# The Gailitis average and the threshold jump: an inverse problem for electrons on Li²⁺

Below an excitation threshold of a positive ion, a closed channel produces a Rydberg series of resonances that accumulates at the threshold. We derive the average of the cross sections over this series and the jump of that average when the channel opens. We then infer the channel coupling from elastic data, follow the errors of the data through the inversion, and predict the excitation cross section.

## Model and conventions

An electron is scattered by Li²⁺ in its 1s state. The nucleus, of charge number $Z=3$, is taken as infinitely heavy, the motion is nonrelativistic, and radiation is left out. Far from the ion the electron sees the charge number $z=Z-1=2$. With $\mathrm{Ry}$ the Rydberg energy and $a_0$ the Bohr radius, the $n=2$ threshold lies at the collision energy $E_t$ and wave number $k_t$ given by

$$E_t=\tfrac34 Z^2\,\mathrm{Ry},\qquad k_t^2a_0^2=\tfrac34Z^2 ,$$

so that $E_t=$ 91.84 eV. An energy $E$ below threshold is specified by its depth $B$ or by the effective quantum number $\nu$:

$$B=E_t-E=\frac{z^2\,\mathrm{Ry}}{\nu^2}. \tag{1}$$

Here $z^2\,\mathrm{Ry}=$ 54.423 eV. The model rests on three premises.

1. One partial wave is treated, of symmetry $^1S$. The degenerate channels built on the 2s and 2p states are replaced by a single channel $c$, with integer orbital angular momentum $l$.
2. Beyond some radius the channels are uncoupled, and the electron moves in the attractive Coulomb potential and the centrifugal potential.
3. The interaction inside that radius is described by a symmetric unitary matrix $X$, defined below, which is constant over the energy range of the data, on both sides of the threshold. The channel $c$ is coupled to the rest, so that $|X_{cc}|<1$.

The parameters to be inferred belong to this model. The next two sections allow any number of open channels, labelled $i$ and $j$; for Li²⁺ below $n=2$ there is one.

## Eliminating the closed channel

In each channel we use a pair of energy-normalised Coulomb functions $\varphi^\pm$, continued smoothly through the threshold. In an open channel with wave number $k$ and Coulomb phase $\eta_l$ they behave, up to a common constant, as

$$\varphi^\pm\to k^{-1/2}\exp\left[\pm i\left(kr-\tfrac12 l\pi+\frac{z}{ka_0}\ln 2kr+\eta_l\right)\right].$$

In the closed channel, for $\nu>l$, the known asymptotic form of the Coulomb functions at negative energy is

$$\varphi^\pm\to e^{\pm i\pi(\nu-l)}\,G(r)+\text{a decaying part}, \tag{2}$$

where $G(r)$ is real, grows exponentially, and is the same for both signs.

The matrix $X$ is defined by the solutions whose component in channel $\alpha$, for the solution labelled $\beta$, is $\varphi_\alpha^-\delta_{\alpha\beta}-\varphi_\alpha^+X_{\alpha\beta}$ in the outer region. Both labels run over all channels, including $c$. Above threshold these are the scattering solutions, and the scattering matrix is $S=X$. Below threshold they contain the growing function $G$, which is why $X$ is called the unphysical scattering matrix there.

A physical solution with unit incoming amplitude in the open channel $j$ is solution $j$ plus a multiple $A$ of solution $c$. Its closed-channel component is $A\varphi_c^- -(X_{cj}+X_{cc}A)\varphi_c^+$. By (2) the coefficient of $G$ vanishes if

$$A\,e^{-i\pi(\nu-l)}=(X_{cj}+X_{cc}A)\,e^{i\pi(\nu-l)} .$$

Since $l$ is an integer, $A=X_{cj}/(e^{-2\pi i\nu}-X_{cc})$. The outgoing amplitude in the open channel $i$ is $X_{ij}+X_{ic}A$, that is,

$$S_{ij}=X_{ij}-\frac{X_{ic}X_{cj}}{X_{cc}-e^{-2\pi i\nu}}. \tag{3}$$

With $X$ constant, $S$ is periodic in $\nu$ with period 1. By (1), infinitely many periods lie below the threshold.

## The average and the jump

Let $\langle\cdots\rangle$ denote the average over one period of $\nu$. Because $|X_{cc}|<1$, equation (3) can be expanded in a geometric series:

$$S_{ij}=X_{ij}+X_{ic}X_{cj}\sum_{p=1}^{\infty}X_{cc}^{\,p-1}e^{2\pi ip\nu}.$$

This is a Fourier series in $\nu$. Its constant term is the mean, and by Parseval's theorem the mean square modulus is the sum of the squared moduli of its coefficients. We obtain the Gailitis averages

$$\langle S_{ij}\rangle=X_{ij},\qquad \langle|S_{ij}|^2\rangle=|X_{ij}|^2+\frac{|X_{ic}|^2|X_{cj}|^2}{1-|X_{cc}|^2}. \tag{4}$$

An average over energy carries the weight $dE/d\nu=2z^2\,\mathrm{Ry}/\nu^3$. Across the period from $\nu$ to $\nu+1$ this weight changes by the factor $(1+1/\nu)^3$, which tends to 1 at threshold. As $S$ is bounded, the energy average over a period tends to (4) in that limit.

We define the cross section of the partial wave for $j\to i$ by

$$\sigma_{ij}=\sigma_0Q_{ij},\qquad Q_{ij}=|S_{ij}-\delta_{ij}|^2,\qquad \sigma_0=\frac{g\pi}{k^2},$$

where $k$ is the entrance wave number and $g$ the statistical weight. For the $^1S$ wave on a 1s target, $g=1/4$, and at threshold $\sigma_0=$ 3.258 × 10⁻¹⁸ cm². With this definition the elastic cross section excludes the Rutherford amplitude and the interference with it.

Write $Q^-_{ij}=\langle Q_{ij}\rangle$ for the average below threshold and $Q^+_{ij}=|X_{ij}-\delta_{ij}|^2$ for the value above. In $|S_{ij}-\delta_{ij}|^2$ the terms linear in $S$ have the same mean on both sides, by the first of equations (4). The second gives

$$Q^-_{ij}-Q^+_{ij}=P_i\,|X_{cj}|^2,\qquad P_i=\frac{|X_{ic}|^2}{1-|X_{cc}|^2}. \tag{5}$$

The excitation cross section starts at the finite value $\sigma_0Q^+_{cj}=\sigma_0|X_{cj}|^2$. Equation (5) says that each averaged cross section between open channels drops at threshold by the fraction $P_i$ of that value. Unitarity of $X$ gives $\sum_i|X_{ic}|^2=1-|X_{cc}|^2$ for the sum over open channels, so the fractions add up to 1 and

$$\sum_i Q^-_{ij}=\sum_i Q^+_{ij}+Q^+_{cj}. \tag{6}$$

The summed cross section is continuous, while the partial cross sections jump.

## One open channel

Label the 1s channel by 1. A symmetric unitary $2\times2$ matrix has three real parameters, which we choose as follows:

$$X_{11}=\rho\,e^{2i\delta},\qquad X_{cc}=\rho\,e^{2\pi i\mu},\qquad X_{1c}=i\sqrt\tau\,e^{i(\delta+\pi\mu)},\qquad \rho=\sqrt{1-\tau}.$$

Here $\tau$ is the excitation probability above threshold, $\delta$ is a background phase shift with $-\pi/2<\delta\le\pi/2$, and $\mu$ is a quantum defect with $0\le\mu<1$. The sign of $X_{1c}$ drops out of (3), which becomes

$$S=e^{2i\delta}\,\frac{\rho-w}{1-\rho w},\qquad w=e^{2\pi i(\nu+\mu)}. \tag{7}$$

Put $X_{11}=a+ib$ and drop the channel indices of the elastic quantities. Since $P_1=1$, equations (5) and (6) read

$$Q^-=2-2a,\qquad Q^+=2-2a-\tau . \tag{8}$$

The same jump appears in the differential cross section. The singlet amplitude is $f_0+e^{2i\eta_0}(S-1)/(2ik)$, where $f_0$ contains the Rutherford amplitude and the other singlet waves. Suppose that all other waves are smooth at threshold. The mean amplitude is then continuous, and by (4) the variance of $S$ is $\langle|S-X_{11}|^2\rangle=\tau$. With the singlet weight $1/4$, the averaged differential cross section drops by $\tau/(16k_t^2)$ at every nonzero angle, and the integral of this drop over directions is $\sigma_0\tau$.

The map from $w$ to $S$ in (7) takes the unit circle one-to-one onto itself. Each period therefore contains one zero of $Q$, where $S=1$, and one maximum $Q=4$, where $S=-1$. Call their positions $\nu_0$ and $\nu_1$. Solving (7) for $S=s$ with $s=\pm1$ gives

$$w=-s\,e^{-2i\delta}\,\frac{1-sX_{11}}{1-sX_{11}^*}.$$

Taking half the phase of each side, we find, modulo $\pi$,

$$\pi(\nu_0+\mu)=\frac\pi2-\delta+\arg(1-X_{11}),\qquad \pi(\nu_1+\mu)=-\delta+\arg(1+X_{11}). \tag{9}$$

In the difference of these equations $\mu$ and $\delta$ cancel. Because $(1-X_{11})(1+X_{11}^*)=\tau-2ib$, what remains is

$$t\equiv\tan\pi(\nu_0-\nu_1)=\frac{\tau}{2b}. \tag{10}$$

## The data and the problem

The following values are made for the exercise and rounded as the output of a scattering calculation would be. The first two are elastic $^1S$ cross sections in the limit $E\to E_t$. The last two are the depths of a zero and of the neighbouring maximum of $Q$ in one resolved resonance. The four errors are taken as independent, with zero mean.

| Datum | Value | Standard uncertainty |
|---|---|---|
| $\sigma^-$, averaged below threshold | 7.42 × 10⁻¹⁹ cm² | 10⁻²⁰ cm² |
| $\sigma^+$, above threshold | 6.03 × 10⁻¹⁹ cm² | 10⁻²⁰ cm² |
| $B_0$, zero of $Q$ | 1.6961 eV | 0.1 meV |
| $B_1$, maximum of $Q$ | 1.7053 eV | 0.1 meV |

**Problem.** Find $\tau$, $\delta$ and $\mu$ with their uncertainties, and test whether the four data are consistent with the model. Predict the excitation cross section at threshold and the width of the resolved resonance.

## Solution

### The coupling from the jump

Dividing by $\sigma_0$ gives $Q^-=$ 0.2277 and $Q^+=$ 0.1851, each with the uncertainty $u_Q=$ 0.0031. From (8),

$$a=1-\tfrac12Q^-,\qquad \tau_J=Q^--Q^+ ,$$

where the subscript marks the estimate from the jump. Thus $a=$ 0.8861 and $\tau_J=$ 0.0427.

The variances of the two independent terms add, so $u(\tau_J)=\sqrt2\,u_Q=$ 0.0043. The subtraction turns a relative uncertainty of 1.3 % in $\sigma^-$ into one of 10 % in $\tau_J$.

The relation $\cos2\delta=a/\sqrt{1-\tau_J}$ gives $|\delta|=$ 0.219 rad. Equations (8) are unchanged under $\delta\to-\delta$ and do not contain $\mu$. The two cross sections therefore leave the sign of $\delta$ and the position of the series undetermined.

### All three parameters from the average and the line shape

Equation (1) converts the two depths into $\nu_0=$ 5.66454 and $\nu_1=$ 5.64924, so that $t=$ 0.04811. Insert $\tau=2tb$ from (10) into the unitarity condition $a^2+b^2=1-\tau$:

$$b^2+2tb-(1-a^2)=0. \tag{11}$$

Since $|a|<1$, the two roots have opposite signs. The condition $\tau>0$ selects the root with the sign of $t$. Here $t$ is positive, and hence

$$b=\sqrt{1-a^2+t^2}-t,\qquad \tau=2tb,\qquad \delta=\tfrac12\arctan\frac ba , \tag{12}$$

where the last form uses $a>0$. The order of the zero and the maximum has thus fixed the sign of $\delta$. The second of equations (9) gives the quantum defect:

$$\mu=m-\nu_1-\frac{\delta-\psi}{\pi},\qquad \psi=\arctan\frac{b}{1+a}. \tag{13}$$

The integer $m$ is chosen to put $\mu$ between 0 and 1, and it labels the resonance in the series. The data give $m=$ 6 and $b=$ 0.4178, and the parameters are $\tau=$ 0.04020, $\delta=$ 0.2203 rad and $\mu=$ 0.35003.

This solution has not used $\sigma^+$. The residual

$$D=\tau_J-\tau=Q^--Q^+-\tau$$

vanishes for error-free data that obey the model, and so provides the consistency test.

The plot below shows $Q=|S-1|^2$ from (7) across the resolved resonance, for $\tau=$ 0.04020, $\mu=$ 0.35003 and $\delta=$ 0.2203 rad, together with the curve for the opposite sign of $\delta$. Both line shapes run between 0 and 4 and have the same average $Q^-$ over a period, but their zeros lie on opposite sides of the peak. Only the positive sign puts the zero at $B_0$ and the maximum at $B_1$.

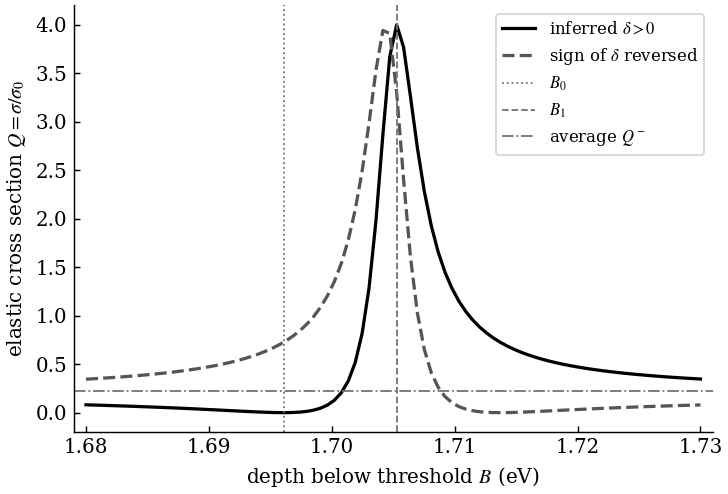

### How the errors carry through

We work to first order in the errors. Equation (1) and the definitions of $a$ and $t$ give

$$d\nu_{0,1}=-\frac{\nu_{0,1}}{2B_{0,1}}\,dB_{0,1},\qquad da=-\tfrac12\,dQ^-,\qquad dt=\pi(1+t^2)(d\nu_0-d\nu_1).$$

Differentiating (11) gives $(b+t)\,db+b\,dt+a\,da=0$. Together with $d\tau=2b\,dt+2t\,db$, this yields

$$db=-\frac{a\,da+b\,dt}{b+t},\qquad d\tau=\frac{2b^2\,dt+at\,dQ^-}{b+t}. \tag{14}$$

An error in $Q^-$ enters $\tau_J$ with coefficient 1, but it enters $\tau$ with the coefficient $at/(b+t)=$ 0.091. For the two angles, the differentials of the arctangents are

$$d\delta=\frac{a\,db-b\,da}{2(1-\tau)},\qquad d\psi=\frac{(1+a)\,db-b\,da}{(1+a)^2+b^2}.$$

Finally, from (13) and the definition of $D$,

$$d\mu=-d\nu_1-\frac{d\delta-d\psi}{\pi},\qquad dD=dQ^--dQ^+-d\tau .$$

Raise one datum at a time by its standard uncertainty, and let $\Delta_qy$ be the resulting shift of a quantity $y$ for datum $q$. Independence of the data implies

$$u(y)^2=\sum_q(\Delta_qy)^2,\qquad \operatorname{cov}(y,y')=\sum_q\Delta_qy\;\Delta_qy' . \tag{15}$$

The table lists the shifts and their quadrature sums, in units of $10^{-3}$.

| $y$ | from $\sigma^-$ | from $\sigma^+$ | from $B_0$ | from $B_1$ | $u(y)$ |
|---|---|---|---|---|---|
| $\tau$ | 0.281 | 0 | -0.394 | 0.391 | 0.622 |
| $\delta$ (rad) | 1.681 | 0 | 0.218 | -0.216 | 1.709 |
| $\mu$ | -0.011 | 0 | 0.007 | 0.159 | 0.160 |
| $D$ | 2.788 | -3.069 | 0.394 | -0.391 | 4.184 |

Most of the variance of $\delta$ comes from $\sigma^-$, and most of that of $\mu$ from $B_1$. The uncertainty of $\tau$ is smaller than that of $\tau_J$ by a factor of 7.0. The two estimates share the datum $\sigma^-$, and the last row includes their correlation.

The residual is $D=$ 0.0025, or 0.59 times its standard uncertainty. The jump at threshold and the line shape below it thus agree on the coupling within one standard uncertainty.

### Using all four data

To first order the four data are equivalent to the four quantities $\tau$, $\delta$, $\mu$ and $D$, and $D$ has zero mean whatever the parameters are. An unbiased linear estimate of a parameter $y$ therefore has the form $y-\lambda D$. Its variance is

$$u(y)^2-2\lambda\operatorname{cov}(y,D)+\lambda^2u(D)^2 .$$

Minimising over $\lambda$ gives the adjusted estimate and its variance:

$$\hat y=y-\frac{\operatorname{cov}(y,D)}{u(D)^2}\,D,\qquad u(\hat y)^2=u(y)^2-\frac{\operatorname{cov}(y,D)^2}{u(D)^2}. \tag{16}$$

| Parameter | Adjusted value | Standard uncertainty |
|---|---|---|
| $\hat\tau$ | 0.04013 | 0.00061 |
| $\hat\delta$ (rad) | 0.2196 | 0.0013 |
| $\hat\mu$ | 0.35004 | 0.00016 |

Of the three parameters, $\delta$ gains the most from the fourth datum: its uncertainty falls by 27 %.

### Predictions

By (5), the $^1S$ excitation cross section of the model at threshold is $\sigma_0\hat\tau=$ 1.31 × 10⁻¹⁹ cm², with standard uncertainty 2 × 10⁻²¹ cm². It has been obtained from elastic data alone.

The resonances are the poles of (7), at $w=1/\rho$. In terms of $\nu$ they lie at

$$\nu=\nu_r-i\gamma,\qquad \nu_r=m-\mu,\qquad \gamma=-\frac{\ln(1-\tau)}{4\pi}.$$

We define the width as $\Gamma=-2\operatorname{Im}E$ at the pole. Equation (1) then gives

$$\Gamma=\frac{4z^2\,\mathrm{Ry}\;\nu_r\gamma}{(\nu_r^2+\gamma^2)^2}. \tag{17}$$

With $d\nu_r=-d\mu$ and $d\gamma=d\tau/[4\pi(1-\tau)]$, its relative error is

$$\frac{d\Gamma}{\Gamma}=\frac{1}{\nu_r^2+\gamma^2}\left[\frac{\nu_r^2-3\gamma^2}{\gamma}\,\frac{d\tau}{4\pi(1-\tau)}+\frac{3\nu_r^2-\gamma^2}{\nu_r}\,d\mu\right].$$

We insert the adjusted parameters and their shifts $\Delta_q\hat y=\Delta_qy-\lambda\,\Delta_qD$, with $\lambda=\operatorname{cov}(y,D)/u(D)^2$, and sum by (15). For the resolved resonance the result is $\Gamma=$ 3.93 meV, with standard uncertainty 0.06 meV.

For high members of the series, the ratio of the width (17) to the spacing $2z^2\,\mathrm{Ry}/\nu_r^3$ tends to

$$2\gamma=-\frac{\ln(1-\tau)}{2\pi},$$

which is 0.00652 for the adjusted coupling. The resonances thus occupy a fixed fraction of each period as the threshold is approached. Under the three premises, the single parameter $\tau$ determines this fraction, the drop of the averaged elastic cross section, and the equal step with which excitation begins.